Dear colleague,

You asked how much boron a thin capped film of boron oxide hands over to silicon while the film itself runs down. The answer follows from a mass balance, one partition condition and Fick's law. I write out each step so that you can check it against the premises.

\textbf{Premises and conventions.} The problem is one-dimensional, and the anneal is isothermal. Silicon fills $x>0$, the glass lies against the plane $x=0$, and the cap lies on the far side of the glass. All concentrations count boron atoms per volume, not oxide formula units.

\begin{enumerate}
\item The silicon is semi-infinite and free of boron at $t=0$. Its boron concentration $C(x,t)$ is bounded, vanishes for $x\to\infty$ and obeys Fick's law with a constant diffusivity $D$.
\item Diffusion inside the glass is so fast that the glass has one concentration $G(t)$, with $G(0)=C_0$. The cap neither takes up boron nor lets it pass.
\item The boron is released by the reaction $2\,\mathrm{B_2O_3}+3\,\mathrm{Si}\to 4\,\mathrm{B}+3\,\mathrm{SiO_2}$. I take it to be fast enough to keep the interface in equilibrium. The silica formed stays mixed into the glass, while the glass thickness $L$ and the interface position are held fixed.
\item The equilibrium is a linear partition with a constant coefficient $k$, defined as silicon over glass.
\end{enumerate}

In symbols, for $t>0$,
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=0,\qquad C(0,t)=k\,G(t).
\label{eq:model}
\end{equation}
The flux into the silicon is $J(t)=-D\,\partial C/\partial x$ at $x=0$. The glass holds $L\,G$ atoms per area and loses them through this plane alone, so
\begin{equation}
L\,\frac{dG}{dt}=-J(t)=D\left.\frac{\partial C}{\partial x}\right|_{x=0}.
\label{eq:balance}
\end{equation}
The delivered dose per area is the integral of $J$ from $0$ to $t$, which by (\ref{eq:balance}) is
\begin{equation}
Q(t)=L\,[\,C_0-G(t)\,].
\label{eq:dose}
\end{equation}
It remains to find $G(t)$.

\textbf{Eliminating the silicon.} I use the Laplace transform $\bar f(s)=\int_0^\infty e^{-st}f(t)\,dt$ with $s>0$. Since the silicon starts empty, the diffusion equation becomes $s\bar C=D\,\partial^2\bar C/\partial x^2$. Its solutions are growing and decaying exponentials in $x$. Boundedness removes the growing one, and the partition condition fixes the amplitude of the other:
\begin{equation}
\bar C(x,s)=k\,\bar G(s)\,e^{-x\sqrt{s/D}}.
\end{equation}
Differentiation at $x=0$ gives the transformed flux
\begin{equation}
\bar J(s)=k\sqrt{Ds}\;\bar G(s).
\label{eq:flux}
\end{equation}
The transform of $dG/dt$ is $s\bar G-C_0$. The balance (\ref{eq:balance}) therefore reads $L(s\bar G-C_0)=-k\sqrt{Ds}\,\bar G$. Solving for $\bar G$,
\begin{equation}
\bar G(s)=\frac{C_0}{\sqrt{s}\,(\sqrt{s}+\beta)},\qquad \beta=\frac{k\sqrt{D}}{L}.
\label{eq:gbar}
\end{equation}

\textbf{Returning to time.} Define
\begin{equation}
W(z)=e^{z^2}\,\mathrm{erfc}(z)=\frac{2}{\sqrt{\pi}}\int_0^\infty e^{-y^2-2zy}\,dy .
\label{eq:w}
\end{equation}
The second form follows from $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-v^2}dv$ with $v=z+y$. It shows that, for $z\ge 0$, $W$ falls steadily from $W(0)=1$ towards zero. Differentiating the first form gives
\begin{equation}
W'(z)=2z\,W(z)-\frac{2}{\sqrt{\pi}} .
\label{eq:wprime}
\end{equation}
Now set $w(t)=W(\beta\sqrt t)$. The chain rule, with $dz/dt=\beta/(2\sqrt t)$, turns (\ref{eq:wprime}) into
\begin{equation}
\frac{dw}{dt}=\beta^2 w-\frac{\beta}{\sqrt{\pi t}},\qquad w(0)=1 .
\label{eq:wode}
\end{equation}
The transform of $1/\sqrt{\pi t}$ is $1/\sqrt s$. Hence $s\bar w-1=\beta^2\bar w-\beta/\sqrt s$, and for $s>\beta^2$
\begin{equation}
\bar w(s)=\frac{1-\beta/\sqrt s}{s-\beta^2}=\frac{1}{\sqrt s\,(\sqrt s+\beta)} .
\end{equation}
This is $\bar G/C_0$. By Lerch's theorem, two bounded continuous functions whose transforms agree for all sufficiently large $s$ are equal. Therefore $G(t)=C_0\,W(\beta\sqrt t)$, and (\ref{eq:dose}) gives the depletion law
\begin{equation}
Q(t)=L\,C_0\left[1-e^{u^2}\,\mathrm{erfc}(u)\right],\qquad u=\beta\sqrt t=\frac{k\sqrt{Dt}}{L}.
\label{eq:law}
\end{equation}

\textbf{A check through the profile.} You may prefer to count the boron in the silicon instead of the boron missing from the glass. The profile is
\begin{equation}
C(x,t)=k\,C_0\,e^{-x^2/(4Dt)}\,W(\eta),\qquad \eta=u+\frac{x}{2\sqrt{Dt}} .
\label{eq:profile}
\end{equation}
To verify it, write $\phi=C/(kC_0)$ and $P=e^{-x^2/(4Dt)}/\sqrt{\pi Dt}$. With (\ref{eq:wprime}) and $u/\sqrt{Dt}=k/L$, the first derivative is
\begin{equation}
\frac{\partial\phi}{\partial x}=\frac{k}{L}\,\phi-P .
\label{eq:phix}
\end{equation}
A second differentiation, with $\partial P/\partial x=-xP/(2Dt)$, gives
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}=\frac{k^2}{L^2}\,\phi-\frac{k}{L}\,P+\frac{x}{2Dt}\,P .
\end{equation}
For the time derivative, $\partial\eta/\partial t=[u-x/(2\sqrt{Dt})]/(2t)$, and (\ref{eq:wprime}) yields
\begin{equation}
\frac{\partial\phi}{\partial t}=\frac{k^2D}{L^2}\,\phi-\frac{kD}{L}\,P+\frac{x}{2t}\,P ,
\end{equation}
which is $D$ times the line before. So Fick's law holds. At $x=0$ the profile equals $kC_0W(u)=kG$, as the partition requires. For fixed $x>0$ it vanishes as $t\to0$, because $W\le1$ and the Gaussian factor goes to zero. Finally, (\ref{eq:phix}) at $x=0$, multiplied by $kC_0D$, equals $LC_0$ times the right side of (\ref{eq:wode}), which is the glass balance.

Equation (\ref{eq:phix}) also supplies the dose. Integrate it over $x$ from $0$ to $\infty$, where $\phi$ vanishes at the far end and $\int_0^\infty P\,dx=1$:
\begin{equation}
-W(u)=\frac{k}{L}\int_0^\infty\phi\,dx-1 .
\end{equation}
Multiplication by $LC_0$ gives $\int_0^\infty C\,dx=LC_0[1-W(u)]$. The boron found in the silicon is the boron lost by the glass.

\textbf{Early times: a fixed source.} Suppose the glass were held at $C_0$. Then $\bar G=C_0/s$, and (\ref{eq:flux}) gives $J=kC_0\sqrt{D/(\pi t)}$. Its time integral is
\begin{equation}
Q_{\mathrm f}=2kC_0\sqrt{\frac{Dt}{\pi}}=LC_0\,\frac{2u}{\sqrt\pi} .
\label{eq:fixed}
\end{equation}
To compare this with the depletion law, integrate (\ref{eq:wode}) from $0$ to $t$ and use $0<w\le1$ in the term $\beta^2w$. For $u>0$ this gives
\begin{equation}
\frac{2u}{\sqrt\pi}-u^2<1-W(u)<\frac{2u}{\sqrt\pi} .
\label{eq:bounds}
\end{equation}
The fixed-source dose is thus an upper bound. Its excess $Q_{\mathrm f}-Q$, as a fraction of $Q_{\mathrm f}$, is less than $\sqrt\pi\,u/2$. In the limit $u\to0$ the dose approaches $Q_{\mathrm f}$, which does not depend on the glass thickness.

\textbf{Late times: a spent source.} Put $y=v/(2u)$ in (\ref{eq:w}):
\begin{equation}
W(u)=\frac{1}{u\sqrt\pi}\int_0^\infty e^{-v-v^2/(4u^2)}\,dv .
\end{equation}
As $u\to\infty$ the integral tends to 1 by dominated convergence, so $W(u)\to1/(u\sqrt\pi)$ in the sense that their ratio tends to 1. The dose then approaches the full content $LC_0$, and the silicon surface concentration approaches
\begin{equation}
k\,G(t)\simeq\frac{L\,C_0}{\sqrt{\pi Dt}} .
\end{equation}
The partition coefficient has cancelled. At fixed $x/\sqrt{Dt}$, $\eta/u\to1$, and (\ref{eq:profile}) becomes this surface value times $e^{-x^2/(4Dt)}$. That is the Gaussian of a finite dose $LC_0$ placed at the surface.

\textbf{The time scale.} The delivered fraction depends on $u$ alone. Because $W$ decreases steadily from 1 to 0, there is one value $u_{1/2}$ with $W(u_{1/2})=1/2$. The glass has given up half its boron at
\begin{equation}
t_{1/2}=\frac{u_{1/2}^2\,L^2}{k^2D} .
\label{eq:half}
\end{equation}
Twice the thickness therefore takes four times as long to reach the same delivered fraction.

\textbf{Your film.} Take a capped atomic-layer-deposited boron oxide of thickness $L=$ 5 nm, annealed for $t=$ 3600 s. The three other inputs are assumed model parameters: a boron concentration in the glass $C_0=$ 30 nm$^{-3}$, a partition coefficient $k=$ 0.005 and a silicon diffusivity $D=$ 10 nm$^2$/s. The results below are those of this model film.

The film starts with $LC_0=$ 150 boron atoms per nm$^2$. The diffusion length is $\sqrt{Dt}=$ 190 nm, so
\begin{equation}
u=\frac{k\sqrt{Dt}}{L}=0.190 .
\end{equation}
The glass retains the fraction $W(u)=$ 0.817, and the law (\ref{eq:law}) gives a delivered dose
\begin{equation}
Q=27.4\ \mathrm{nm^{-2}},
\end{equation}
where $1\ \mathrm{nm^{-2}}=10^{14}\ \mathrm{cm^{-2}}$. The fixed-source formula (\ref{eq:fixed}) would give 32.1 nm$^{-2}$, which is 17.2 percent too high for this model. During the anneal the boron concentration at the silicon surface falls from 0.150 to 0.123 nm$^{-3}$. Half delivery requires $u_{1/2}=$ 0.769, and by (\ref{eq:half}) it takes 16.4 times the present anneal time.

The delivered dose first follows the fixed-source line, then bends away below it and levels off towards the full content $LC_0$, while the fixed-source formula goes on rising past that limit. Both doses are plotted against the anneal time on logarithmic axes, with $L=$ 5 nm, $C_0=$ 30 nm$^{-3}$, $k=$ 0.005 and $D=$ 10 nm$^2$/s held fixed. The vertical line marks the half-delivery time $t_{1/2}$.

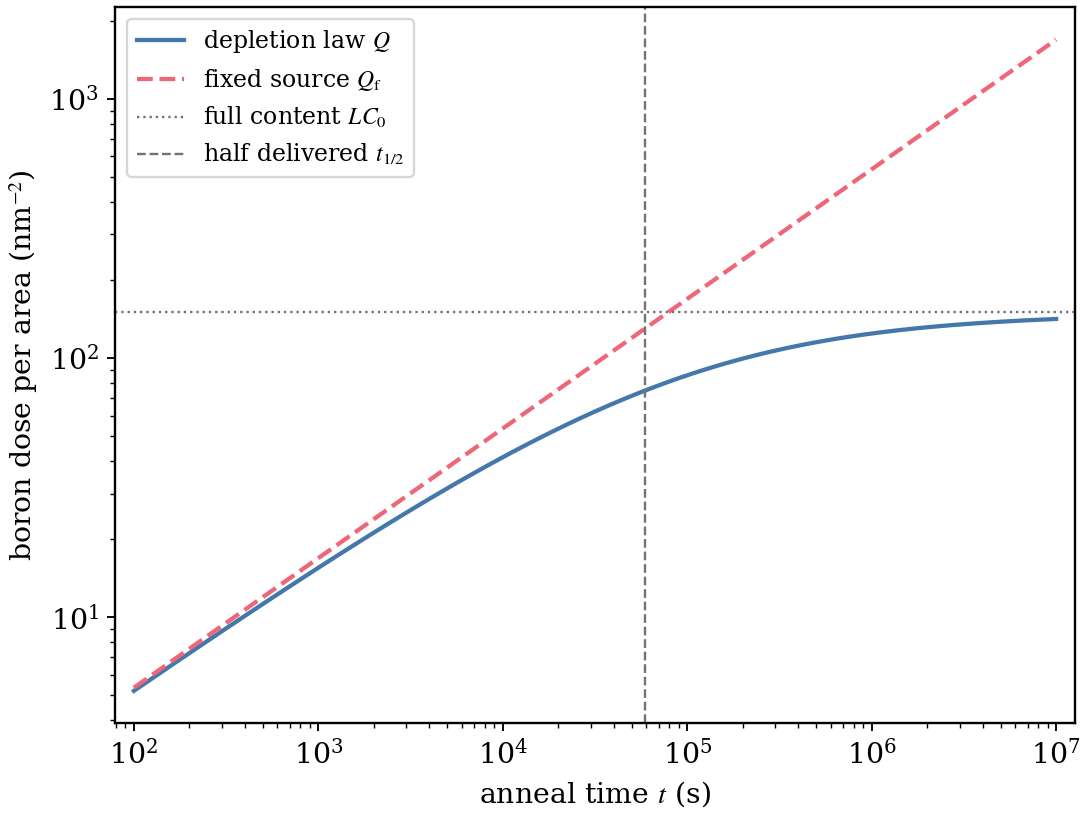

